# Hole–particle conjugation and the quasispin selection rule at half filling

**Premises.** $n$ electrons occupy one shell $l$ with a fixed radial function; no other configuration is admitted. With $\Omega=2l+1$, the shell holds $2\Omega$ electrons and is half filled at $n=\Omega$. The Hamiltonian is

$$H(V,\zeta)=H_C+V+H_{so},\qquad H_{so}=\zeta\sum_i\boldsymbol\ell_i\cdot\mathbf s_i .$$

$H_C$ is the Coulomb repulsion. $V$ is a spin-independent one-electron crystal field with its spherical part dropped. Radial parameters are held fixed when different $n$ are compared.

**Conventions.** Phases follow Condon and Shortley. A spin orbital $\alpha=(m,\sigma)$ has the partner $\bar\alpha=(-m,-\sigma)$ and the phase

$$\eta_\alpha=(-1)^{l-m+1/2-\sigma},\qquad \eta_{\bar\alpha}=-\eta_\alpha .$$

A one-electron matrix $f$ defines the operator $\hat f=\sum_{\alpha\beta}f_{\alpha\beta}\,a^\dagger_\alpha a_\beta$, and $N$ is the number operator. The matrix of $\sqrt{4\pi/(2k+1)}\,Y_{kq}$ within the shell is written $c^k_q$.

## Problem 1. Quasispin and seniority

Define

$$Q_+=\tfrac12\sum_\alpha\eta_\alpha a^\dagger_\alpha a^\dagger_{\bar\alpha}=\sum_m(-1)^{l-m}a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow},\qquad Q_-=Q_+^\dagger,\qquad Q_0=\tfrac12(N-\Omega).$$

Show that these operators form an angular momentum that commutes with $\mathbf L$ and $\mathbf S$. Label its multiplets.

**Solution.** Group the spin orbitals into $\Omega$ pairs $(m\uparrow,\,-m\downarrow)$. Each pair has four states. Its term in $Q_+$ takes the empty state to the full one, up to a sign, and annihilates the other three. Its share of $Q_0$ is $-\tfrac12$ when empty, $+\tfrac12$ when full and $0$ when singly occupied.

So the empty and full states form a spin $\tfrac12$, and each singly occupied state is a spin $0$. Operators of different pairs commute, being bilinear in fermion operators. Their sum is an angular momentum, the quasispin:

$$[Q_+,Q_-]=2Q_0,\qquad [Q_0,Q_\pm]=\pm Q_\pm .$$

The phase $\eta_\alpha$ is proportional to the product of Clebsch–Gordan coefficients $\langle l\,m\,l\,{-m}|00\rangle\langle\tfrac12\,\sigma\,\tfrac12\,{-\sigma}|00\rangle$. Hence $Q_+$ creates a $^1S$ pair, and all components of $\mathbf Q$ commute with $\mathbf L$ and $\mathbf S$.

A quasispin multiplet is thus a ladder of states with the same $L$ and $S$ and with $n$ rising in steps of 2. The seniority $v$ is the electron number of its lowest member, which $Q_-$ annihilates. With $M$ the eigenvalue of $Q_0$,

$$Q=\tfrac12(\Omega-v),\qquad M=\tfrac12(n-\Omega). \tag{1}$$

At half filling $M=0$, $Q$ is an integer and $v$ is odd.

## Problem 2. The conjugation operator

Show that $a^\dagger_\alpha$ and $\tilde a_\alpha=\eta_\alpha a_{\bar\alpha}$ form a quasispin doublet. Find the action of $K=\exp(-i\pi Q_y)$, where $Q_y=(Q_+-Q_-)/2i$.

**Solution.** The anticommutation rules give $[a^\dagger_\beta a^\dagger_\gamma,a_\alpha]=\delta_{\gamma\alpha}a^\dagger_\beta-\delta_{\beta\alpha}a^\dagger_\gamma$, so $[Q_+,a_\alpha]=-\eta_\alpha a^\dagger_{\bar\alpha}$. This relation and its adjoint yield

$$[Q_+,\tilde a_\alpha]=a^\dagger_\alpha,\qquad [Q_-,a^\dagger_\alpha]=\tilde a_\alpha .$$

Also $[Q_+,a^\dagger_\alpha]=[Q_-,\tilde a_\alpha]=0$, while $a^\dagger_\alpha$ raises $M$ by $\tfrac12$ and $\tilde a_\alpha$ lowers it by $\tfrac12$. They are the $+\tfrac12$ and $-\tfrac12$ components of a tensor of quasispin rank $\tfrac12$.

A rotation by $\pi$ about the $y$ axis acts on any multiplet as

$$K|Q,M\rangle=(-1)^{Q-M}|Q,-M\rangle . \tag{2}$$

For the doublet this means $a^\dagger_\alpha\to\tilde a_\alpha$ and $\tilde a_\alpha\to-a^\dagger_\alpha$, that is,

$$Ka^\dagger_\alpha K^{-1}=\eta_\alpha a_{\bar\alpha},\qquad Ka_\alpha K^{-1}=\eta_\alpha a^\dagger_{\bar\alpha}. \tag{3}$$

$K$ is unitary and exchanges electrons with holes: it maps $l^n$ onto $l^{4l+2-n}$ and keeps $v$. It commutes with $\mathbf L$ and $\mathbf S$, and the parity $(-1)^{ln}$ is the same in both configurations. So $K$ also keeps every point-group and double-group label.

## Problem 3. The sign rule for one-electron tensors

Let $f$ be the product of an orbital tensor component of rank $k$ and a spin tensor component of rank $\kappa$ (the unit matrix for $\kappa=0$, a component of $\mathbf s$ for $\kappa=1$). Find $K\hat fK^{-1}$. Apply the result to $V$ and $H_{so}$.

**Solution.** Insert (3), anticommute once and rename the indices:

$$K\hat fK^{-1}=\sum_{\alpha\beta}f_{\alpha\beta}\,\eta_\alpha\eta_\beta\,a_{\bar\alpha}a^\dagger_{\bar\beta}=\operatorname{tr}f-\widehat{f^\tau},\qquad f^\tau_{\alpha\beta}=\eta_\alpha\eta_\beta f_{\bar\beta\bar\alpha}.$$

The operation $\tau$ acts on the orbital and spin factors separately. For the orbital factor the Wigner–Eckart theorem gives

$$f_{mm'}\propto(-1)^{l-m}\begin{pmatrix}l&k&l\\-m&q&m'\end{pmatrix}.$$

Exchanging the outer columns multiplies the $3j$ symbol by $(-1)^{2l+k}=(-1)^k$. Therefore

$$f^\tau_{mm'}=(-1)^{m+m'}f_{-m',-m}=(-1)^kf_{mm'}. \tag{4}$$

On the spin factor, $\tau$ gives $(-1)^{\sigma-\sigma'}f_{-\sigma',-\sigma}$. This keeps the unit matrix and reverses $s_z$ and $s_\pm$. Together, $f^\tau=\epsilon f$ and

$$K\hat fK^{-1}=\operatorname{tr}f-\epsilon\hat f,\qquad \epsilon=(-1)^{\kappa+k}. \tag{5}$$

The trace is invariant under orbital and spin rotations, so it vanishes unless $\kappa=k=0$.

| Operator | $\kappa$ | $k$ | Image under $K$ |
|---|---|---|---|
| $N$ | 0 | 0 | $2\Omega-N$ |
| $\mathbf L$ | 0 | 1 | $\mathbf L$ |
| $\mathbf S$ | 1 | 0 | $\mathbf S$ |
| $\hat c^k_q$ | 0 | even, $k>0$ | $-\hat c^k_q$ |
| $H_{so}$ | 1 | 1 | $-H_{so}$ |

Odd multipoles of a potential have no matrix elements within one shell, by parity. So $V$ is a sum of $\hat c^k_q$ with even $k$ from 2 to $2l$, whether or not the site has an inversion centre, and $KVK^{-1}=-V$.

For $d$ electrons in a cubic field, with coordinates along the cube axes, $V=\hat u$ with

$$u=21Dq\left[c^4_0+\sqrt{\tfrac5{14}}\,\left(c^4_4+c^4_{-4}\right)\right]. \tag{6}$$

Its eigenvalues are $6Dq$ on the $e$ orbitals ($z^2$, $x^2-y^2$) and $-4Dq$ on the $t_2$ orbitals ($xy$, $yz$, $zx$). Write $\Delta=10Dq$, sign included. Conjugation sends $Dq$ to $-Dq$.

## Problem 4. Quasispin rank and the selection rule

Find the quasispin rank of $\hat f$. Deduce how the matrix elements of $V$ depend on $n$, and which of them survive at half filling.

**Solution.** Write $\hat f$ in terms of the doublet:

$$\hat f=\sum_{\alpha\gamma}g_{\alpha\gamma}\,a^\dagger_\alpha\tilde a_\gamma,\qquad g_{\alpha\gamma}=\eta_\gamma f_{\alpha\bar\gamma}.$$

The relation $f^\tau=\epsilon f$ becomes $g_{\gamma\alpha}=-\epsilon g_{\alpha\gamma}$. With $\{\tilde a_\alpha,a^\dagger_\gamma\}=\eta_\alpha\delta_{\bar\alpha\gamma}$, the product in the opposite order is $\sum g_{\alpha\gamma}\tilde a_\alpha a^\dagger_\gamma=\epsilon\hat f-\operatorname{tr}f$. Hence

$$\sum_{\alpha\gamma}g_{\alpha\gamma}\left(a^\dagger_\alpha\tilde a_\gamma\pm\tilde a_\alpha a^\dagger_\gamma\right)=(1\pm\epsilon)\hat f\mp\operatorname{tr}f .$$

Two doublets couple to rank 1 with the upper sign and to rank 0 with the lower sign. There are two cases:

- $\kappa+k$ even: $\hat f-\tfrac12\operatorname{tr}f$ is the zero component of a quasispin vector.
- $\kappa+k$ odd: $\hat f$ is a quasispin scalar.

Thus $V$ has quasispin rank 1. Apply the Wigner–Eckart theorem in quasispin space, with $\xi$ for all other labels:

$$\langle\xi'Q'M|V|\xi QM\rangle=\langle Q\,M\,1\,0|Q'M\rangle\,R(\xi'Q',\xi Q).$$

The reduced element $R$ is independent of $n$. The triangle rule allows $Q'=Q$ or $Q\pm1$, and it forbids $Q'=Q=0$. For $Q'=Q>0$ the coefficient is $M/\sqrt{Q(Q+1)}$. By (1), elements between states of equal seniority $v<\Omega$ therefore scale as

$$\langle l^n\,\xi'v|V|l^n\,\xi v\rangle=\frac{\Omega-n}{\Omega-v}\,\langle l^v\,\xi'v|V|l^v\,\xi v\rangle . \tag{7}$$

They vanish at $n=\Omega$, as do those with $v=\Omega$. This is the selection rule:

$$\langle l^{2l+1}\,\xi'v'|V|l^{2l+1}\,\xi v\rangle=0\quad\text{unless}\quad v'=v\pm2 . \tag{8}$$

*Check of (7) for $v=1$.* Take real orbitals that diagonalise the field, with energies $u_i$ that sum to zero. In this basis $Q_+=(-1)^l\sum_i a^\dagger_{i\uparrow}a^\dagger_{i\downarrow}$. Put one electron in orbital $i$ and apply $Q_+$ a total of $j$ times, so that $n=2j+1$. Each other orbital is then doubly occupied with probability $j/(\Omega-1)$, and the energies of these orbitals sum to $-u_i$. So

$$\langle V\rangle=u_i\left(1-\frac{2j}{\Omega-1}\right)=u_i\,\frac{\Omega-n}{\Omega-1}.$$

## Problem 5. Conjugation of the whole Hamiltonian

Transform $H_C$. Relate the spectra of $l^n$ and $l^{4l+2-n}$.

**Solution.** With Slater integrals $F^k$, the multipole expansion within the shell is

$$H_C=\sum_{i<j}\sum_kF^k\,c^k(i)\cdot c^k(j),\qquad c^k\cdot c^k=\sum_q(-1)^qc^k_q\,c^k_{-q},$$

where $k=0,2,\dots,2l$. For a single electron $c^k\cdot c^k$ is a scalar, equal by the $3j$ orthogonality relation to

$$\lambda_k=\Omega\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2 .$$

Write the sum over $i<j$ as half the sum over all $i,j$ minus half the terms with $i=j$:

$$H_C=\tfrac12F^0N(N-1)+\tfrac12\sum_{k>0}F^k\left(\hat c^k\cdot\hat c^k-\lambda_kN\right). \tag{9}$$

Under $K$ both factors of $\hat c^k\cdot\hat c^k$ change sign, so the product is invariant. The remaining terms change through $N\to2\Omega-N$:

$$KH_CK^{-1}=H_C+(\Omega-N)\,U,\qquad U=(2\Omega-1)F^0-\sum_{k>0}\lambda_kF^k .$$

Adding the results of Problem 3,

$$KH(V,\zeta)K^{-1}=H(-V,-\zeta)+(\Omega-N)\,U. \tag{10}$$

Let $\psi$ be an $n$-electron eigenstate of $H(V,\zeta)$ with energy $E$. Then $K\psi$ has $2\Omega-n$ electrons and is an eigenstate of $H(-V,-\zeta)$ with energy $E+(\Omega-n)U$. The shift is common to all levels. So $d^{10-n}$ with $(-Dq,-\zeta)$ has the same level spacings and symmetry labels as $d^n$ with $(Dq,\zeta)$.

## Problem 6. The half-filled shell

Take $n=\Omega$ and at first $\zeta=0$.

(a) Show that $V$ does not split a free-ion term in first order, even if $H_C$ mixes seniorities.

(b) Show that the spectrum is even in $V$.

(c) State what remains of (b) for $\zeta\neq0$.

**Solution.** (a) $K$ now maps the configuration onto itself. By (2) it is diagonal in seniority, with eigenvalue

$$p=(-1)^Q=(-1)^{(\Omega-v)/2}.$$

| Shell | Class $p=+1$ | Class $p=-1$ |
|---|---|---|
| $d^5$ | $v=5,\ 1$ | $v=3$ |
| $f^7$ | $v=7,\ 3$ | $v=5,\ 1$ |

By (10), $H_C$ commutes with $K$ at $N=\Omega$. It can mix seniorities of one class, but it cannot mix the classes. Each free-ion term can therefore be given a definite $p$. For two states of the same class,

$$\langle\psi'|V|\psi\rangle=\langle K\psi'|KVK^{-1}|K\psi\rangle=-p^2\langle\psi'|V|\psi\rangle=0 .$$

The whole matrix of $V$ within a term is zero. Provided that no term of the opposite class is degenerate with it, a term of $d^5$ or $f^7$ is neither shifted nor split in first order, whatever the site symmetry.

(b) Order the basis by class. Then $H_C$ is block diagonal and $V$ is block off-diagonal:

$$H=\begin{pmatrix}H_+&V_{+-}\\V_{+-}^\dagger&H_-\end{pmatrix},\qquad K=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

Transforming with $K$ reverses the off-diagonal blocks. So $H_C+V$ and $H_C-V$ are unitarily equivalent, at any field strength and within each symmetry species. For $d^5$ in a cubic field, each secular polynomial is a polynomial in $Dq^2$. If $V$ has several parameters, such as those of ranks 4 and 6 in $f^7$, the statement refers to reversing all of them together.

(c) By (10), the spectrum is invariant under the joint reversal $(V,\zeta)\to(-V,-\zeta)$. Further, $K$ carries each level of $H_C+V$ into the level of $H_C-V$ with the same energy, and it carries $H_{so}$ into $-H_{so}$. The first-order spin–orbit shifts of these two levels are therefore opposite in sign.

## Problem 7. Terms with one reversed spin

Construct the terms of the half-filled shell with $S=\Omega/2-1$. Find their seniorities and their Coulomb energies relative to the term of highest spin. Evaluate these for $d^5$.

**Solution.** Let $\Psi_0$ have every orbital singly occupied with spin up. It has $S=\Omega/2$ and $L=0$. Every pair of Problem 1 is singly occupied, so $Q=0$ and $v=\Omega$. For an $\Omega\times\Omega$ orbital matrix $X$ define

$$|X\rangle=\sum_{mm'}X_{mm'}\,a^\dagger_{m\downarrow}a_{m'\uparrow}\Psi_0,\qquad \langle X|Y\rangle=\operatorname{tr}X^\dagger Y .$$

These states span the subspace $M_S=\Omega/2-1$. If $X$ is a tensor of rank $L=0,1,\dots,2l$, the state has orbital angular momentum $L$. The case $L=0$ is proportional to $S_-\Psi_0$. The other states are annihilated by $S_+$, since $\Psi_0$ is the sole state with higher $M_S$; they have $S=\Omega/2-1$.

*Seniority.* The operator that creates $|X\rangle$ has $\kappa=1$ and $k=L$, and it acts on a state with $Q=0$. By Problem 4, even $L$ gives $Q=0$ and $v=\Omega$, while odd $L$ gives $Q=1$ and $v=\Omega-2$. In $f^7$, for example, $^6D$, $^6G$, $^6I$ have $v=7$ and $^6P$, $^6F$, $^6H$ have $v=5$.

*Energy.* A spin-independent $\hat f$ multiplies $\Psi_0$ by the orbital trace of $f$. For traceless $f$, commuting $\hat f$ through the creating operator gives

$$\hat f\,\Psi_0=0,\qquad \hat f\,|X\rangle=|[f,X]\rangle . \tag{11}$$

So $\hat c^k\cdot\hat c^k$ in (9) vanishes on $\Psi_0$ and acts on $X$ as a double commutator:

$$\sum_q(-1)^q\,[c^k_q,[c^k_{-q},X]]=2\lambda_kX-2\sum_q(-1)^qc^k_qXc^k_{-q}.$$

The last sum is a scalar product of tensors acting on the two indices of $X$, which are coupled to $L$. The $6j$ formula for such a product gives the energy above $\Psi_0$:

$$E_L=\sum_{k>0}F^k\lambda_k\left[1-(-1)^L\,\Omega\begin{Bmatrix}l&l&L\\l&l&k\end{Bmatrix}\right]. \tag{12}$$

For $l=2$, $\lambda_2=\lambda_4=\tfrac27$. Define the Racah parameters by $F^2=49B+7C$ and $F^4=\tfrac{63}5C$. For $L=1$ the brackets are $\tfrac12$ and $\tfrac53$, so $E_P=\tfrac17F^2+\tfrac{10}{21}F^4=7B+7C$. The other terms follow in the same way.

| Term | $v$ | Energy above $^6S$ | Cubic species |
|---|---|---|---|
| $^4G$ | 5 | $E_G=10B+5C$ | $A_1+E+T_1+T_2$ |
| $^4P$ | 3 | $E_P=7B+7C$ | $T_1$ |
| $^4D$ | 5 | $E_D=17B+5C$ | $E+T_2$ |
| $^4F$ | 3 | $E_F=22B+7C$ | $A_2+T_1+T_2$ |

Inversion acts trivially on $d^n$. The species therefore hold for both $T_d$ and $O_h$; the subscript $g$ of $O_h$ is omitted.

## Problem 8. The quartets of $d^5$ in a cubic field

For $\zeta=0$, find all quartet levels as functions of $\Delta=10Dq$. Expand the levels that come from $^4G$ to second order.

**Solution.** By (11), the sextet $^6A_1$ is not shifted; it serves as the zero of energy. Use the real $e$ and $t_2$ orbitals. Since $Y_{lm}^*=(-1)^mY_{l,-m}$, the operation $\tau$ in (4) is plain transposition in this basis. So $D$ and $G$ are symmetric matrices, and $P$ and $F$ are antisymmetric matrices. The field acts as

$$[u,X]_{ij}=(u_i-u_j)X_{ij}.$$

It annihilates the $ee$ and $t_2t_2$ blocks of $X$ and multiplies the two mixed blocks by $+\Delta$ and $-\Delta$. A normalised symmetric mixed matrix thus becomes $\Delta$ times a normalised antisymmetric one, and conversely. This is rule (8) for $v=5\leftrightarrow v=3$.

The mixed blocks carry $e\otimes t_2=T_1+T_2$, once symmetric and once antisymmetric. All other species are independent of $\Delta$: $^4A_1$ and one $^4E$ stay at $E_G$, the other $^4E$ at $E_D$, and $^4A_2$ at $E_F$.

*Species $T_1$.* The single symmetric $T_1$ belongs to $G$, so it is the symmetric mixed matrix. Its image is shared between $P$ and $F$ according to their weights in the mixed blocks. For $P$ take $X=\ell_z$. The states $m=\pm2$ span $x^2-y^2$ and $xy$, which $\ell_z$ connects; they contribute 8 to $\operatorname{tr}\ell_z^2=10$. The mixed weight is $\tfrac45$ for $P$, leaving $\tfrac15$ for $F$.

*Species $T_2$.* The single antisymmetric $T_2$ belongs to $F$. For $D$ take $X=\ell_+^2-\ell_-^2$. It has four elements of square 24 between $m=0$ and $m=\pm2$, which connect $z^2$ with $xy$. It has two elements of square 36 between $m=1$ and $m=-1$, inside $t_2$. The mixed weight is $\tfrac47$ for $D$, leaving $\tfrac37$ for $G$.

With suitable phases, in the bases $(G,P,F)$ and $(F,G,D)$,

$$H_{T_1}=\begin{pmatrix}E_G&\sqrt{\tfrac45}\,\Delta&\sqrt{\tfrac15}\,\Delta\\\sqrt{\tfrac45}\,\Delta&E_P&0\\\sqrt{\tfrac15}\,\Delta&0&E_F\end{pmatrix},\qquad H_{T_2}=\begin{pmatrix}E_F&\sqrt{\tfrac37}\,\Delta&\sqrt{\tfrac47}\,\Delta\\\sqrt{\tfrac37}\,\Delta&E_G&0\\\sqrt{\tfrac47}\,\Delta&0&E_D\end{pmatrix}.$$

The secular equations contain $\Delta$ through its square, as Problem 6 requires:

$$T_1:\quad(E-E_G)(E-E_P)(E-E_F)=\Delta^2\left[\tfrac45(E-E_F)+\tfrac15(E-E_P)\right], \tag{13}$$

$$T_2:\quad(E-E_F)(E-E_G)(E-E_D)=\Delta^2\left[\tfrac37(E-E_D)+\tfrac47(E-E_G)\right]. \tag{14}$$

For $B,C>0$ and $2C\neq3B$, the roots that start at $E_G$ are, to order $\Delta^2$,

$$E(T_1)=E_G-\frac{\Delta^2}{5}\left[\frac4{2C-3B}+\frac1{12B+2C}\right],\qquad E(T_2)=E_G-\frac{3\Delta^2}{7(12B+2C)}. \tag{15}$$

## Problem 9. Mn²⁺ in octahedral MnO against tetrahedral ZnS

Model each site as a single $3d^5$ ion with $\zeta=0$, surrounded by negative point charges that lie outside the $d$ shell. Six charges on the cube axes stand for the MnO site. Four charges on alternate cube corners stand for the ZnS site. Assume the same ligand charge and distance at both sites.

Take the assumed parameters $B$ = 0.1 eV and $C$ = 0.4 eV for both sites, and an assumed $Dq$ = 0.12 eV for the octahedron. All numbers below belong to this model, not to the real solids.

(a) Find $Dq$ for the tetrahedron.

(b) Compare the quartet levels of the two sites.

(c) A made-up reading places the lowest $^4T_1$ level 2.5 eV above the sextet, at a cubic site with the same $B$ and $C$. What follows for $Dq$?

(d) Find the number of $e$ electrons in the lowest $^4T_1$ level at the two sites.

**Solution.** (a) By the addition theorem, the coefficient of $c^4_0$ in (6) is proportional to $\sum_jP_4(\cos\theta_j)$, where $\theta_j$ are the polar angles of the ligands. The prefactor is the same for both sites. The sums are

$$\text{octahedron: }2P_4(1)+4P_4(0)=\tfrac72,\qquad\text{tetrahedron: }4P_4(1/\sqrt3)=-\tfrac{14}9 .$$

Hence $Dq_{\rm tet}=-\tfrac49Dq_{\rm oct}$, which is −0.0533 eV. The splittings $\Delta$ are 1.20 eV and −0.533 eV. For one electron the order of levels is inverted: $t_2$ lies lower in the octahedron, $e$ in the tetrahedron.

(b) Solve (13) and (14). Energies are in eV above $^6A_1$.

| Level | $\Delta=0$ | Octahedral (MnO model) | Tetrahedral (ZnS model) |
|---|---|---|---|
| first $^4T_1$ | 3.00 | 2.09 | 2.69 |
| first $^4T_2$ | 3.00 | 2.62 | 2.93 |
| $^4A_1$, first $^4E$ | 3.00 | 3.00 | 3.00 |
| second $^4T_2$ | 3.70 | 3.43 | 3.60 |
| second $^4E$ | 3.70 | 3.70 | 3.70 |
| second $^4T_1$ | 3.50 | 4.22 | 3.78 |
| $^4A_2$ | 5.00 | 5.00 | 5.00 |
| third $^4T_1$ | 5.00 | 5.19 | 5.03 |
| third $^4T_2$ | 5.00 | 5.65 | 5.17 |

The quartets come in the same order at both sites, although the orbital order is inverted. Reversing the sign of $Dq$ changes no entry. The two columns differ because $|Dq|$ differs, and one diagram of energy against $|Dq|$ covers both coordinations.

Tetrahedral fields ($Dq<0$) and octahedral fields ($Dq>0$) give mirror-image levels, as the plot shows for the sextet and the quartets that come from $^4G$, with $B$ = 0.1 eV, $C$ = 0.4 eV and $\zeta=0$. The first $^4T_1$ and $^4T_2$ levels fall for either sign of $Dq$, while $^4A_1$ and the first $^4E$ stay at $E_G$ = 3.00 eV. The vertical lines mark the two model sites; the levels fall further in the MnO model only because its $|Dq|$ is larger.

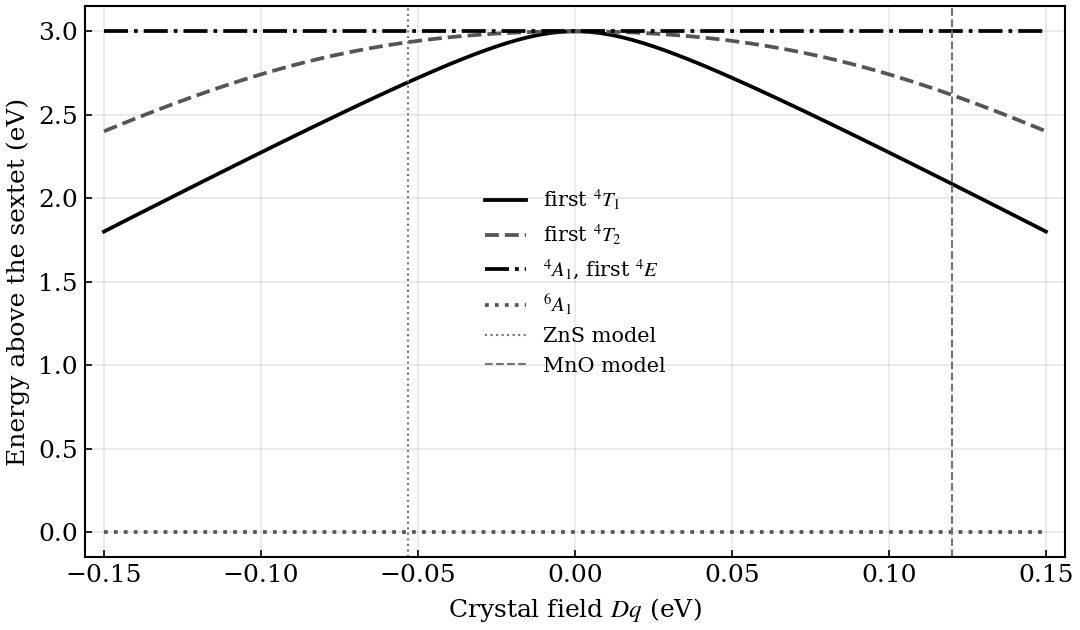

The first $^4T_1$ level lies 0.914 eV below $E_G$ in the octahedron and 0.307 eV below it in the tetrahedron. The tetrahedral shift is 0.336 times the octahedral one, whereas (15) would give $(4/9)^2$ = 0.198. At these field strengths the shift is even in $Dq$ but not quadratic.

(c) Solve (13) for the field:

$$\Delta^2=\frac{(E-E_G)(E-E_P)(E-E_F)}{\tfrac45(E-E_F)+\tfrac15(E-E_P)} .$$

The reading gives $|Dq|$ = 0.0754 eV. Both signs fit it, and by Problem 6(b) both predict the same energy for every other level. With $\zeta=0$, the level energies of $d^5$ cannot fix the sign of $Dq$.

(d) Let $N_e$ count the $e$ electrons. For five electrons,

$$V=6Dq\,N_e-4Dq\,(5-N_e)=\Delta\,(N_e-2).$$

In an eigenvector of $H_{T_1}$, the $P$ and $F$ amplitudes relative to $G$ are $\sqrt{4/5}\,\Delta/(E-E_P)$ and $\sqrt{1/5}\,\Delta/(E-E_F)$. These $v=3$ amplitudes are odd in $\Delta$. The weight of $v=5$ is even:

$$W=\left[1+\frac{4\Delta^2}{5(E-E_P)^2}+\frac{\Delta^2}{5(E-E_F)^2}\right]^{-1}.$$

The amplitudes and (13) give $\langle V\rangle=2W(E-E_G)$, so

$$\langle N_e\rangle=2+\frac{2W(E-E_G)}{\Delta}.$$

| First $^4T_1$ level | $W$ | $\langle N_e\rangle$ |
|---|---|---|
| Octahedral (MnO model) | 0.621 | 1.05 |
| Tetrahedral (ZnS model) | 0.735 | 2.85 |

The sextet has $N_e=2$, and $\langle N_e\rangle-2$ is odd in $Dq$. Excitation from $^6A_1$ to the first $^4T_1$ level moves on average 0.946 electrons from $e$ to $t_2$ at the MnO model site, and 0.846 electrons from $t_2$ to $e$ at the ZnS model site. In both cases the transfer is into the lower orbital set, so the level falls below $E_G$ for either sign of $Dq$.